# Does one ω split exchange the same way at every density?

You wrote that the points in panel (d) fall on one curve, "so the short-range share of exchange doesn't depend on density". The collapse is real, but the density is still there: it has moved into the horizontal axis.

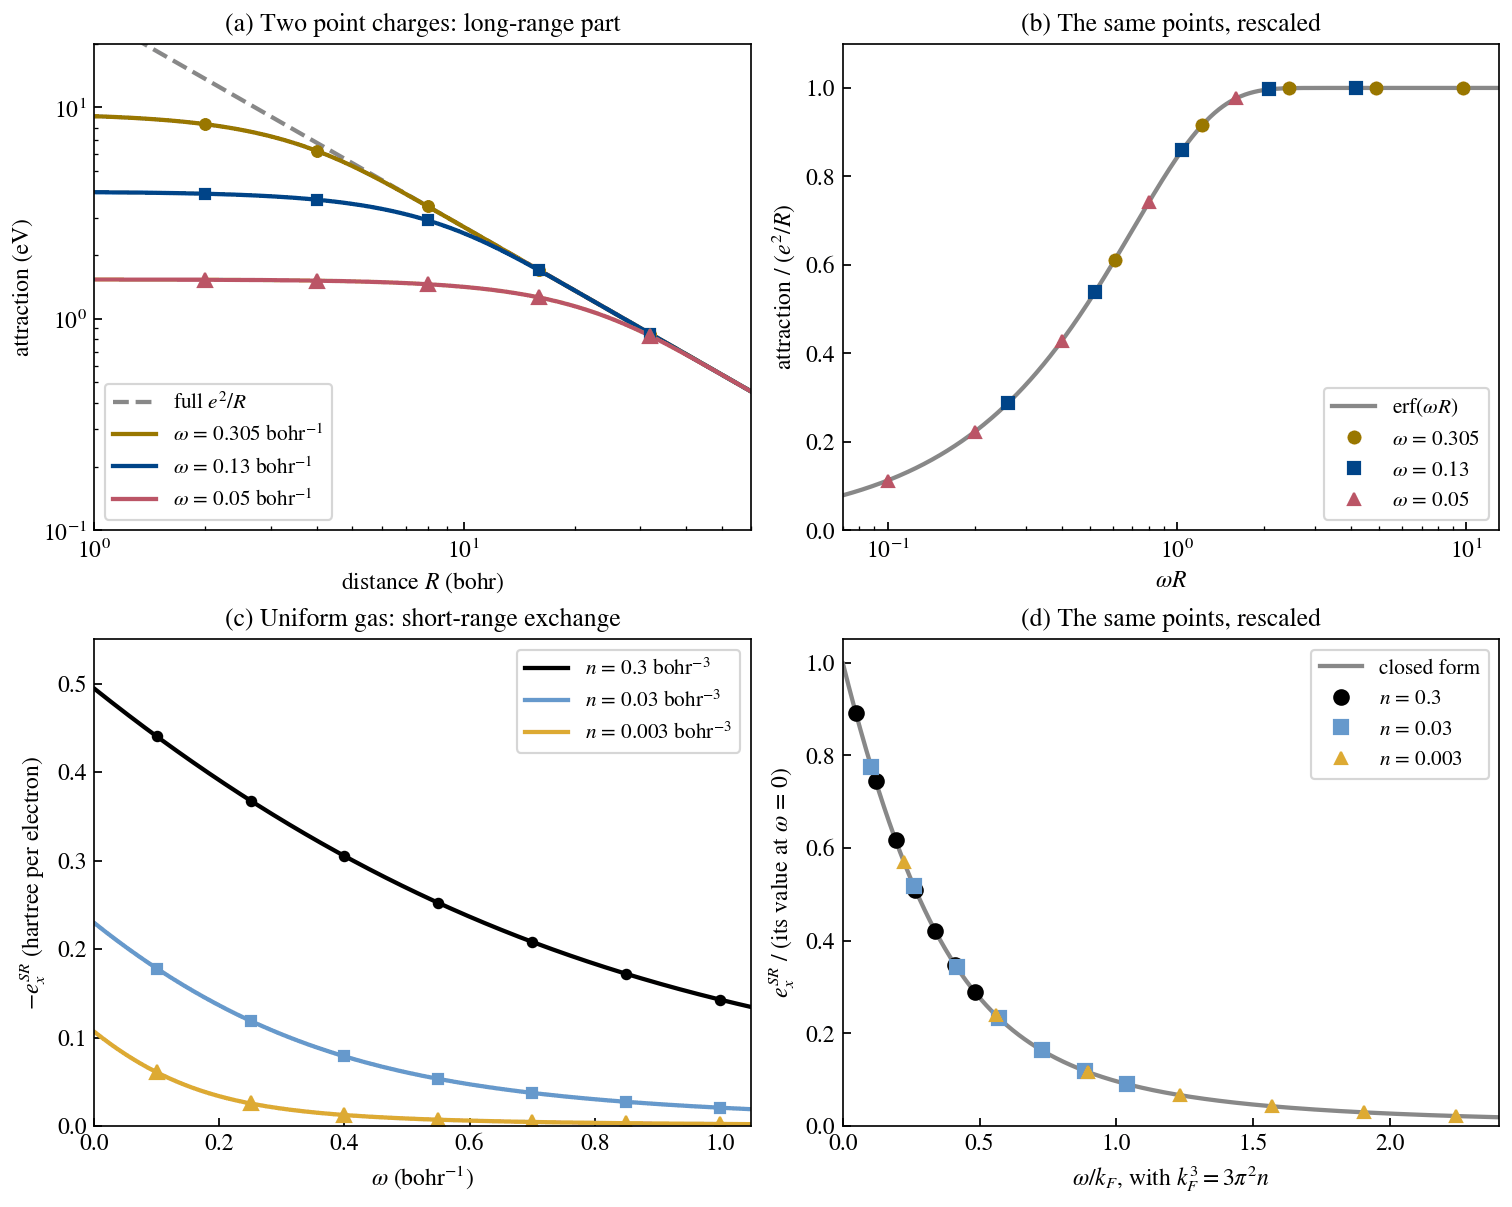

In (d), find the leftmost marker of each colour. All three belong to the same setting, $\omega=0.1$ bohr⁻¹, yet they sit at very different heights. The black one has kept nearly nine tenths of its exchange in the short-range part; read off what the yellow one has kept.

The reason is a comparison of lengths. These are uniform, unpolarized electron gases, with exchange calculated from the short-range interaction $e^2\,\mathrm{erfc}(\omega r)/r$. That interaction fades beyond roughly $1/\omega$. The region around an electron that contributes to exchange has a size set by $1/k_F$, where $k_F^3=3\pi^2n$ and $n$ is the density. A dilute gas has a wide region, so more of it lies beyond the cutoff.

With no other length available, the exchange energy per electron must have the form

$$e_x^{SR}=-e^2k_F\,g(\omega/k_F),$$

with one function $g$ for all densities. This gives a rule you can use directly on panel (c): **if $k_F$ grows by a factor $s$, multiply both coordinates of a point by $s$.**

Test it on the yellow triangle at $\omega=0.1$, whose height is about 0.061 hartree. Going from $n=0.003$ to $n=0.3$ multiplies the density by 100, so $s=100^{1/3}\approx4.64$. The triangle should move to

$$\omega\approx0.46\ \text{bohr}^{-1},\qquad -e_x^{SR}\approx0.28\ \text{hartree}.$$

Find that position in (c) and see which curve runs through it. The *share* has not changed, because the curve's starting value at $\omega=0$ has also grown by $s$.

**Now a gas that isn't drawn: $n=0.24$ bohr⁻³.** Which $\omega$ leaves about half of its exchange in the short-range part?

The density is eight times that of the light blue gas, so $k_F$ doubles. In (d), the second light blue square is close to the half-way height. Its partner in (c) is the square at $\omega=0.25$. Double both coordinates: the answer is $\omega\approx0.5$ bohr⁻¹, and the energy is twice the height you read at that square. As a check, your new point should lie somewhat below the black curve, since this gas is slightly less dense than the black one.

So a fixed $\omega$ does not mean a fixed split. To keep the same share at eight times the density, you have to halve the cutoff length $1/\omega$.